\section*{Charging of a small floating patch: the discrete Gaussian law and the half-charge offset}

A small conductor that sits on an insulator in a plasma is charged by single ions and single electrons. Its voltage moves in steps of $e/C$, where $e$ is the elementary charge and $C$ is the capacitance. This page derives the steady probability distribution of the charge, with its mean and its variance. The distribution is a Gaussian restricted to the integers, centred half an elementary charge below the value at which the ion and electron currents balance. The mean voltage lies exactly $e/(2C)$ below the continuous floating voltage if that voltage coincides with an allowed voltage of the patch or lies midway between two of them. For any other position there is a correction, which we obtain as a convergent series and bound. The last section evaluates the results for a model of a polysilicon dot in a chlorine plasma.

\section{Premises and notation}

We take $e>0$ and write the exponential function as $\exp$. Voltages are measured from the plasma potential. The electron temperature $T_e$ enters through the voltage
\begin{equation}
\theta=\frac{k_BT_e}{e},
\end{equation}
which is the electron temperature expressed in volts. Angle brackets denote an average over the probability distribution of the charge. The model consists of five premises.

\begin{enumerate}
\item The patch is a conductor of constant capacitance $C$ and carries the net charge $ne$, where $n$ is an integer of either sign. All charges outside the patch are held fixed, and they give the uncharged patch the voltage $V_0$. The voltage in state $n$ is therefore
\begin{equation}\label{eq:Vn}
V_n=V_0+\frac{ne}{C}.
\end{equation}

\item Singly charged positive ions reach the collecting area $A$ with a flux $\Gamma_i$ that does not depend on $n$. Each ion raises $n$ by one, so the patch gains a charge $e$ at the constant rate
\begin{equation}
G=\Gamma_iA .
\end{equation}

\item Each arriving electron lowers $n$ by one. In state $n$ electrons arrive at the rate
\begin{equation}\label{eq:Lraw}
L_n=\Gamma_eA\exp\!\left(\frac{V_n}{\theta}\right),
\end{equation}
where $\Gamma_e$ is the electron flux onto a surface at the plasma potential. The exponential is the Boltzmann factor for Maxwellian electrons that climb a retarding potential, and the model adopts it for every $n$. The voltage in it is the one the patch has before the electron arrives.

\item No other process changes the charge: there is no leakage through the insulator, no emission from the patch and no arrival of negative ions. The quantities $C$, $V_0$, $A$, $\Gamma_i$, $\Gamma_e$ and $\theta$ are constant in time.

\item Arrivals have no memory. In a short interval $dt$ a patch in state $n$ gains a charge with probability $G\,dt$ and loses one with probability $L_n\,dt$, whatever happened earlier.
\end{enumerate}

The size of one voltage step relative to the electron temperature is the dimensionless number
\begin{equation}\label{eq:a}
a=\frac{e}{C\theta}=\frac{e^2}{Ck_BT_e}.
\end{equation}
By Eqs.~\eqref{eq:Vn} and \eqref{eq:Lraw}, adding one positive charge multiplies the electron rate by $\exp(a)$. The derivation holds under the five premises for every $a>0$.

\section{The continuous floating voltage}

The offset is measured from the voltage that the patch would take if charge were a continuous quantity carried by smooth currents. With the same ion and electron fluxes, that voltage obeys
\begin{equation}\label{eq:cont}
C\frac{dV}{dt}=eA\left[\Gamma_i-\Gamma_e\exp\!\left(\frac{V}{\theta}\right)\right].
\end{equation}
The right side falls monotonically from positive to negative values as $V$ rises, so it has one zero. This zero is the continuous floating voltage,
\begin{equation}\label{eq:Vf}
V_f=-\theta\ln\frac{\Gamma_e}{\Gamma_i}.
\end{equation}

To solve Eq.~\eqref{eq:cont}, put $w=\exp[-(V-V_f)/\theta]$. The right side of Eq.~\eqref{eq:cont} becomes $eG(1-1/w)$, and the chain rule gives $dw/dt=-(w/\theta)\,dV/dt=aG(1-w)$. This equation is linear, with the solution
\begin{equation}\label{eq:tau0}
w(t)=1+[w(0)-1]\exp\!\left(-\frac{t}{\tau_0}\right),\qquad \tau_0=\frac{1}{aG}.
\end{equation}
From any initial voltage $w$ tends to 1, so the continuous model settles at $V_f$.

The charge needed to bring the patch to $V_f$, in units of $e$, is
\begin{equation}\label{eq:nu}
\nu=\frac{C\,(V_f-V_0)}{e}.
\end{equation}
Nothing in the premises makes $\nu$ an integer; it is a real number fixed by the plasma and the surrounding charges. Equations~\eqref{eq:Vn} and \eqref{eq:nu} give the voltage of each state relative to the floating voltage,
\begin{equation}\label{eq:Vrel}
V_n-V_f=\frac{e}{C}\,(n-\nu).
\end{equation}
Since $\Gamma_e\exp(V_f/\theta)=\Gamma_i$, the electron rate \eqref{eq:Lraw} can be written as
\begin{equation}\label{eq:L}
L_n=G\exp[a(n-\nu)].
\end{equation}
The discrete problem thus contains the rate $G$, which sets the time scale, and the two pure numbers $a$ and $\nu$. If $\nu$ is an integer, one state has the voltage $V_f$. Counting the charge from that state makes $\nu=0$ and $L_n=G\exp[ne/(C\theta)]$.

\section{The master equation and its steady solution}

Let $P_n(t)$ be the probability that the patch is in state $n$. That state is entered from $n-1$ by an ion and from $n+1$ by an electron, and it is left by an arrival of either kind. Premise 5 then gives the master equation
\begin{equation}\label{eq:master}
\frac{dP_n}{dt}=GP_{n-1}+L_{n+1}P_{n+1}-(G+L_n)P_n .
\end{equation}
Define the net flow of probability from state $n$ to state $n+1$ as
\begin{equation}
J_n=GP_n-L_{n+1}P_{n+1}.
\end{equation}
The four terms on the right of Eq.~\eqref{eq:master} group into two such flows:
\begin{equation}
\frac{dP_n}{dt}=J_{n-1}-J_n .
\end{equation}

In a steady state the left side vanishes for every $n$, so $J_n$ has the same value on every link of the chain. To find that value, let $n\to-\infty$. The probabilities tend to zero because their sum is finite, and $L_{n+1}$ tends to zero by Eq.~\eqref{eq:L}. Both terms of $J_n$ therefore tend to zero, and a constant that tends to zero is zero. Hence each link is balanced separately:
\begin{equation}\label{eq:balance}
GP_n=L_{n+1}P_{n+1}.
\end{equation}
This detailed balance follows from the single steps and the normalisation, with no assumption of thermal equilibrium between patch and plasma.

Inserting Eq.~\eqref{eq:L} gives the ratio of neighbouring probabilities,
\begin{equation}\label{eq:ratio}
\frac{P_{n+1}}{P_n}=\exp[-a(n+1-\nu)].
\end{equation}
The first difference of $\ln P_n$ is linear in $n$, so we look for a quadratic. The identity
\begin{equation}
\tfrac12\left(n+1-\nu+\tfrac12\right)^2-\tfrac12\left(n-\nu+\tfrac12\right)^2=n+1-\nu
\end{equation}
shows that $\ln P_n+\tfrac{a}{2}(n-\nu+\tfrac12)^2$ is unchanged when $n$ increases by one. It is therefore the same for all integers, positive and negative, and
\begin{equation}\label{eq:P}
P_n=\frac{1}{Z}\exp\!\left[-\frac a2\left(n-\nu+\tfrac12\right)^2\right],
\end{equation}
where normalisation requires
\begin{equation}\label{eq:Z}
Z=\sum_{n=-\infty}^{\infty}\exp\!\left[-\frac a2\left(n-\nu+\tfrac12\right)^2\right].
\end{equation}
The sum converges for every $a>0$. Equation~\eqref{eq:P} is the discrete Gaussian law, with its centre at $\nu-\tfrac12$. Each step leading to it was forced, so it is the unique normalised steady solution. The rate $G$ has cancelled: multiplying both fluxes by the same factor leaves the distribution unchanged.

For $\nu=0$ we have $(n+\tfrac12)^2=n(n+1)+\tfrac14$. The constant $\tfrac14$ can be absorbed into the normalisation, which leaves
\begin{equation}\label{eq:P0}
P_n\propto\exp\!\left[-\frac{n(n+1)\,e}{2C\theta}\right]\qquad(\nu=0).
\end{equation}

It remains to show that a patch reaches this distribution. Start it in a state $n_0$. The ions form a Poisson process, so a finite number of them arrive in a finite time. During that time $n$ is bounded above, hence so is $L_n$, and the number of electron arrivals is finite as well. All rates are positive, so every state can be reached from every other. The ergodic theorem for Markov chains applies to a chain with these two properties and a normalised steady distribution. It states that $P_n(t)$ tends to Eq.~\eqref{eq:P}, and that the long-time average of the voltage of one patch equals its average over that distribution.

\section{The half-charge offset}

Suppose that $2\nu$ is an integer. The reflection
\begin{equation}
n\;\longrightarrow\;n'=2\nu-1-n
\end{equation}
then maps the integers one to one onto themselves. It reverses the sign of the distance from the centre, because $n'-\nu+\tfrac12=-(n-\nu+\tfrac12)$. Equation~\eqref{eq:P} depends on the square of this distance, so $P_{n'}=P_n$. The sum for the mean converges absolutely and may be reordered:
\begin{equation}
\langle n\rangle=\sum_n n'P_{n'}=\sum_n(2\nu-1-n)P_n=2\nu-1-\langle n\rangle .
\end{equation}
Solving for $\langle n\rangle$ and using Eq.~\eqref{eq:Vrel} gives the half-charge offset,
\begin{equation}\label{eq:offset}
\langle n\rangle=\nu-\frac12,\qquad \langle V\rangle-V_f=-\frac{e}{2C}\qquad(2\nu\ \text{an integer}).
\end{equation}
No expansion in $a$ was made, so Eq.~\eqref{eq:offset} is exact within the model. The offset contains neither the electron temperature nor the fluxes.

For $\nu=0$ the pairing can be read directly from Eq.~\eqref{eq:P0}. The states $0$ and $-1$ are equally probable, as are $1$ and $-2$, $2$ and $-3$, and so on. Each pair has its midpoint at $-\tfrac12$. The first equality is Eq.~\eqref{eq:balance} for the link between $-1$ and $0$: the upward rate is $G$, and the downward rate is $L_0=G$. Every pair has one member with $n<0$, so the patch spends half its time below $V_f$. The other half is shared between the state at $V_f$ and all the states above it.

\section{Why the mean lies below the floating voltage}

The sign of the offset follows from the balance of the mean currents, for any $\nu$. Summing Eq.~\eqref{eq:balance} over $n$ gives $\langle L_n\rangle=G$, or
\begin{equation}\label{eq:mom1}
\bigl\langle\exp[a(n-\nu)]\bigr\rangle=1 .
\end{equation}
A second identity comes from Eq.~\eqref{eq:ratio}, written as $\exp[-a(n-\nu)]P_n=\exp(a)P_{n+1}$. Summing it over $n$ gives
\begin{equation}\label{eq:mom2}
\bigl\langle\exp[-a(n-\nu)]\bigr\rangle=\exp(a).
\end{equation}
Jensen's inequality states that $\langle\exp X\rangle>\exp\langle X\rangle$ for a random variable $X$ that takes more than one value. Applied to Eq.~\eqref{eq:mom1} it gives $\langle n\rangle-\nu<0$, and applied to Eq.~\eqref{eq:mom2} it gives $\langle n\rangle-\nu>-1$. Therefore
\begin{equation}\label{eq:bracket}
-\frac eC<\langle V\rangle-V_f<0
\end{equation}
for all $a$ and $\nu$. Because the electron rate is convex in the voltage, an upward excursion adds more electron current than an equal downward excursion removes. The mean voltage has to lie below $V_f$ for the mean electron current to equal the ion current.

Equation~\eqref{eq:balance} also tells us which charge each arriving particle finds. Ions find state $n$ at the rate $GP_n$, out of a total rate $G$, so they find a mean charge number $\langle n\rangle$ and leave $\langle n\rangle+1$. Electrons find state $n$ at the rate $L_nP_n=GP_{n-1}$, so they find a mean charge number $\langle n\rangle+1$ and leave $\langle n\rangle$. For either species, the mean charge number halfway through a jump is $\langle n\rangle+\tfrac12$. When Eq.~\eqref{eq:offset} holds, this equals $\nu$. The floating voltage is then the mean voltage at the midpoint of a jump, and the time average lies half a step below it.

\section{Arbitrary position of the floating voltage}

If $2\nu$ is not an integer, the reflection does not map the integers onto themselves. We define the departure $\delta$ from the half-charge law by
\begin{equation}\label{eq:deltadef}
\langle n\rangle=\nu-\frac12+\delta .
\end{equation}
The sum \eqref{eq:Z} and its derivatives converge uniformly on bounded intervals of $\nu$, so it may be differentiated term by term. Each term acquires the factor $a(n-\nu+\tfrac12)$, and division by $Z$ gives
\begin{equation}\label{eq:dlnZ}
\delta=\frac1a\,\frac{\partial\ln Z}{\partial\nu}.
\end{equation}

To evaluate $Z$ we use the Poisson summation formula. For a smooth, rapidly decreasing function $f$ it reads
\begin{equation}
\sum_{n=-\infty}^{\infty}f(n)=\sum_{k=-\infty}^{\infty}\int_{-\infty}^{\infty}f(x)\exp(-2\pi ikx)\,dx .
\end{equation}
For the Gaussian in Eq.~\eqref{eq:Z}, the substitution $y=x-\nu+\tfrac12$ takes the factor $(-1)^k\exp(-2\pi ik\nu)$ out of the integral. What remains is
\begin{equation}
\int_{-\infty}^{\infty}\exp\!\left(-\frac{ay^2}{2}-2\pi iky\right)dy=\sqrt{\frac{2\pi}{a}}\;\rho^{k^2},\qquad \rho=\exp\!\left(-\frac{2\pi^2}{a}\right),
\end{equation}
with $0<\rho<1$. Combining the terms $k$ and $-k$ gives
\begin{equation}\label{eq:Zseries}
Z=\sqrt{\frac{2\pi}{a}}\left[1+2\sum_{k=1}^{\infty}(-1)^k\rho^{k^2}\cos(2\pi k\nu)\right].
\end{equation}
Jacobi's triple product identity, valid for $|\rho|<1$, turns the bracket into a product:
\begin{equation}\label{eq:Zprod}
Z=\sqrt{\frac{2\pi}{a}}\;\prod_{m=1}^{\infty}\left(1-\rho^{2m}\right)D_m ,
\end{equation}
where
\begin{equation}
D_m=1-2r_m\cos(2\pi\nu)+r_m^2,\qquad r_m=\rho^{2m-1}.
\end{equation}
Each of these factors is positive, since $D_m\ge(1-r_m)^2\ge(1-\rho)^2$.

The logarithm of Eq.~\eqref{eq:Zprod} is a sum in which $\nu$ enters through the terms $\ln D_m$. Their derivatives are $4\pi r_m\sin(2\pi\nu)/D_m$ and decrease geometrically with $m$, which justifies differentiating term by term. Equation~\eqref{eq:dlnZ} becomes
\begin{equation}\label{eq:delta}
\delta=\frac{4\pi}{a}\,\sin(2\pi\nu)\sum_{m=1}^{\infty}\frac{r_m}{D_m},
\end{equation}
and the mean voltage for arbitrary $\nu$ is
\begin{equation}\label{eq:general}
\langle V\rangle-V_f=-\frac{e}{2C}+\frac eC\,\delta .
\end{equation}

Four consequences follow. First, every term of the sum in Eq.~\eqref{eq:delta} is positive, so $\delta$ vanishes if and only if $\sin(2\pi\nu)=0$. The condition that $2\nu$ be an integer is thus necessary as well as sufficient for Eq.~\eqref{eq:offset}.

Second, the lower bound on $D_m$ and the geometric series $\sum_m r_m=\rho/(1-\rho^2)$ give a bound that is independent of $\nu$:
\begin{equation}\label{eq:B}
|\delta|\le B,\qquad B=\frac{4\pi}{a}\,\frac{\rho}{(1-\rho)^2(1-\rho^2)}.
\end{equation}
Because $\rho=\exp(-2\pi^2/a)$, this bound tends to zero faster than any power of $a$ as $a\to0$. When the voltage step is small compared with $\theta$, the half-charge law holds to within $Be/C$ wherever the floating voltage lies.

Third, $\delta$ is an odd function of $\nu$ with period 1, so its integral over one period vanishes. A set of patches with equal $C$ and $\theta$, whose values of $\nu$ are spread uniformly over one period, has an average offset of exactly $-e/(2C)$ for every $a$.

Fourth, the correction can be of the order of the offset itself when $a$ is large. As $a\to\infty$ at fixed non-integer $\nu$, Eq.~\eqref{eq:P} concentrates on the integer nearest to $\nu-\tfrac12$. That integer is $\lfloor\nu\rfloor$, the largest one below $\nu$. The offset then tends to $-(e/C)(\nu-\lfloor\nu\rfloor)$, which sweeps the whole interval \eqref{eq:bracket} as $\nu$ runs between two integers.

The figure compares the offset at finite $a$ with this sawtooth limit, in units of $e/C$ and as a function of $\nu$, with $a$ held fixed along each curve. For $a=0.0201$, the value for the polysilicon dot of the last section, the curve cannot be told from the constant $-\tfrac12$, while for larger $a$ it oscillates about that value and approaches the sawtooth. Every curve with finite $a$ passes through $-\tfrac12$ exactly where $2\nu$ is an integer.

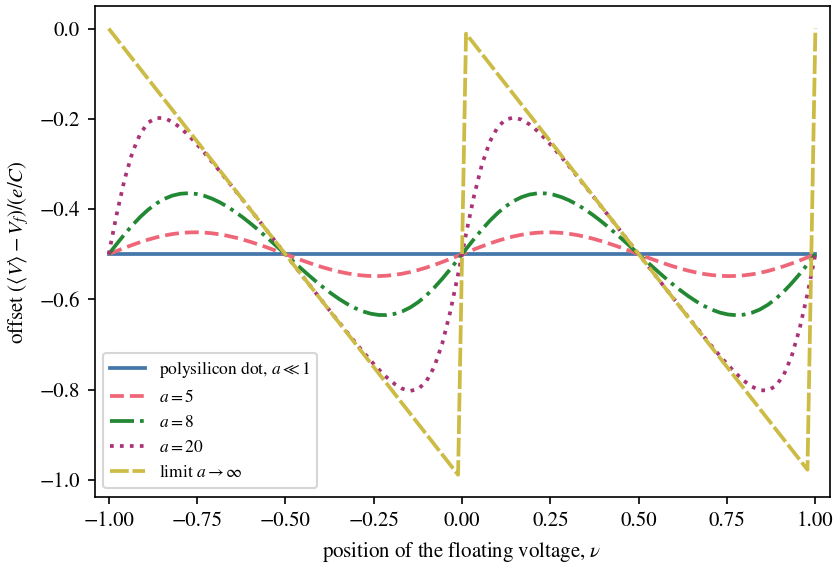

The same solution shows how the offset depends on premise 3. Suppose the electron rate in state $n$ were evaluated at the voltage $V_n-se/C$, with a constant $s$, while $V_f$ kept its definition \eqref{eq:Vf}. Then $\nu$ would be replaced by $\nu+s$ in Eq.~\eqref{eq:L} and in the distribution, and
\begin{equation}
\langle V\rangle-V_f=\frac eC\left[s-\frac12+\delta(\nu+s)\right].
\end{equation}
For $s=\tfrac12$ and $\nu=0$ the offset would vanish. The value $-e/(2C)$ belongs to the rate law \eqref{eq:Lraw}, in which an electron responds to the voltage present before its arrival.

\section{Width of the distribution}

Differentiating Eq.~\eqref{eq:P} with respect to $\nu$, and using Eqs.~\eqref{eq:deltadef} and \eqref{eq:dlnZ}, gives $\partial P_n/\partial\nu=a(n-\langle n\rangle)P_n$. Multiplying by $n$ and summing yields $\partial\langle n\rangle/\partial\nu=a\sigma_n^2$, where $\sigma_n^2=\langle n^2\rangle-\langle n\rangle^2$. With $\delta'=\partial\delta/\partial\nu$, the variances of the charge number and of the voltage are
\begin{equation}\label{eq:var}
\sigma_n^2=\frac{1+\delta'}{a},\qquad \sigma_V^2=\frac{e^2}{C^2}\,\sigma_n^2=\frac{k_BT_e}{C}\,(1+\delta').
\end{equation}
The derivative of Eq.~\eqref{eq:delta} is
\begin{equation}\label{eq:deltaprime}
\delta'=\frac{8\pi^2}{a}\sum_{m=1}^{\infty}\frac{r_m\left[(1+r_m^2)\cos(2\pi\nu)-2r_m\right]}{D_m^2}.
\end{equation}
The square bracket does not exceed $D_m$ in magnitude, because
\begin{equation}
D_m^2-\left[(1+r_m^2)\cos(2\pi\nu)-2r_m\right]^2=(1-r_m^2)^2\sin^2(2\pi\nu)\ge0 .
\end{equation}
Each term of the sum is therefore bounded by $r_m/D_m$, and the estimate that led to Eq.~\eqref{eq:B} gives $|\delta'|\le2\pi B$.

For small $a$ the standard deviation of the voltage is thus $\sqrt{k_BT_e/C}$, with a relative correction controlled by $B$. The offset scales as $1/C$ and the width as $1/\sqrt C$. Their ratio follows from Eqs.~\eqref{eq:general} and \eqref{eq:var}:
\begin{equation}\label{eq:ratioW}
\frac{|\langle V\rangle-V_f|}{\sigma_V}=\frac{\sqrt a}{2}\,\frac{1-2\delta}{\sqrt{1+\delta'}}.
\end{equation}

\section{Relaxation towards the steady state}

The variable that made the continuous equation linear also gives a closed equation in the discrete model. Put $w_n=\exp[-a(n-\nu)]$ and start the patch in a definite state $n_0$. Reaching $n_0+j$ takes at least $j$ gains at rate $G$, and reaching $n_0-j$ takes at least $j$ losses at rates no greater than $L_{n_0}$. At any finite time both tails of $P_n(t)$ are therefore bounded by Poisson tails, and the sums below converge absolutely.

Multiply Eq.~\eqref{eq:master} by $w_n$, sum over $n$ and shift the index in the two terms that feed state $n$. The result is
\begin{equation}
\frac{d\langle w\rangle}{dt}=\bigl\langle G\,(w_{n+1}-w_n)+L_n\,(w_{n-1}-w_n)\bigr\rangle .
\end{equation}
Here $w_{n\pm1}=\exp(\mp a)\,w_n$ and $L_nw_n=G$, so that
\begin{equation}\label{eq:tau}
\frac{d\langle w\rangle}{dt}=-\frac{\langle w\rangle-\exp(a)}{\tau},\qquad \tau=\frac{1}{G\,[1-\exp(-a)]}.
\end{equation}
The average $\langle w\rangle$ relaxes as a single exponential to $\exp(a)$, the steady value found in Eq.~\eqref{eq:mom2}. The ratio $\tau/\tau_0=a/[1-\exp(-a)]$ tends to 1 as $a\to0$, which recovers the time constant of Eq.~\eqref{eq:tau0}.

\section{Illustration: a polysilicon dot on thick oxide in a chlorine plasma}

We model a polysilicon dot of diameter $d=30$~nm as a thin conducting disc. It lies on an oxide that fills the lower half-space and has an assumed relative permittivity $\varepsilon_r=4$. The upper half-space is given the permittivity of vacuum, $\varepsilon_0$. For the chlorine plasma we assume $k_BT_e=3$~eV, a flux of singly charged positive ions $\Gamma_i=100$~nm$^{-2}$\,s$^{-1}$ and a flux ratio $\Gamma_e/\Gamma_i=100$. The ion flux corresponds to a current density of 1.60~mA/cm$^2$. We also assume that the surrounding charges hold the uncharged dot at the floating voltage, so that $V_0=V_f$ and $\nu=0$. All the numbers below are results of this model.

A thin conducting disc in vacuum has the capacitance $4\varepsilon_0d$, with half of the charge on each face. Its potential is symmetric about the plane of the disc, so the normal field vanishes on that plane outside the disc. The same potential therefore satisfies the interface conditions when the lower half-space is filled with a dielectric. At a given voltage the charge on the upper face is unchanged, and the charge on the lower face is multiplied by $\varepsilon_r$. Hence
\begin{equation}
C=2\varepsilon_0(1+\varepsilon_r)\,d .
\end{equation}
The collecting area is the upper face, $A=\pi d^2/4$. The definitions above give the following values.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Value \\
\hline
Capacitance & $C$ & 2.66 aF \\
Voltage step & $e/C$ & 60.3 mV \\
Step relative to $\theta$ & $a$ & 0.0201 \\
Continuous floating voltage & $V_f$ & −13.8 V \\
Ion arrival rate & $G$ & 70.7 ms$^{-1}$ \\
Continuous time constant & $\tau_0$ & 0.704 ms \\
Discrete time constant & $\tau$ & 0.711 ms \\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:offset} gives the offset of the mean voltage,
\begin{equation}
\langle V\rangle-V_f=-\frac{e}{2C}=-30.2\ \text{mV}.
\end{equation}
Direct summation with the weights \eqref{eq:P0} over $|n|\le48$ gives $\langle n\rangle=-0.5000$, in agreement. The bound \eqref{eq:B} has $\log_{10}B=-424$, so any other choice of $V_0$ would leave the offset unchanged in every figure shown.

With $|\delta'|\le2\pi B$, Eq.~\eqref{eq:var} gives a standard deviation of 7.05 elementary charges, or $\sigma_V=425$~mV. The plasma potential lies 32.5 standard deviations above the mean voltage. By Eq.~\eqref{eq:ratioW} the magnitude of the offset is 0.0709 times the standard deviation. A dot held at the mean voltage would collect electrons at the rate $G\exp(-a/2)$, which is 1.00\% below the ion rate. By Eq.~\eqref{eq:mom1} the fluctuations make up this deficit.

The dot spends half of its time below $V_f$, 5.64\% of its time at $V_f$ and 44.4\% above it. It is more than 1~V below $V_f$ for 1.2\% of the time, and more than 1~V above $V_f$ for 0.79\% of the time. The shift of the distribution by half an elementary charge thus makes the dot spend 1.46 times as much time beyond the lower threshold as beyond the upper one.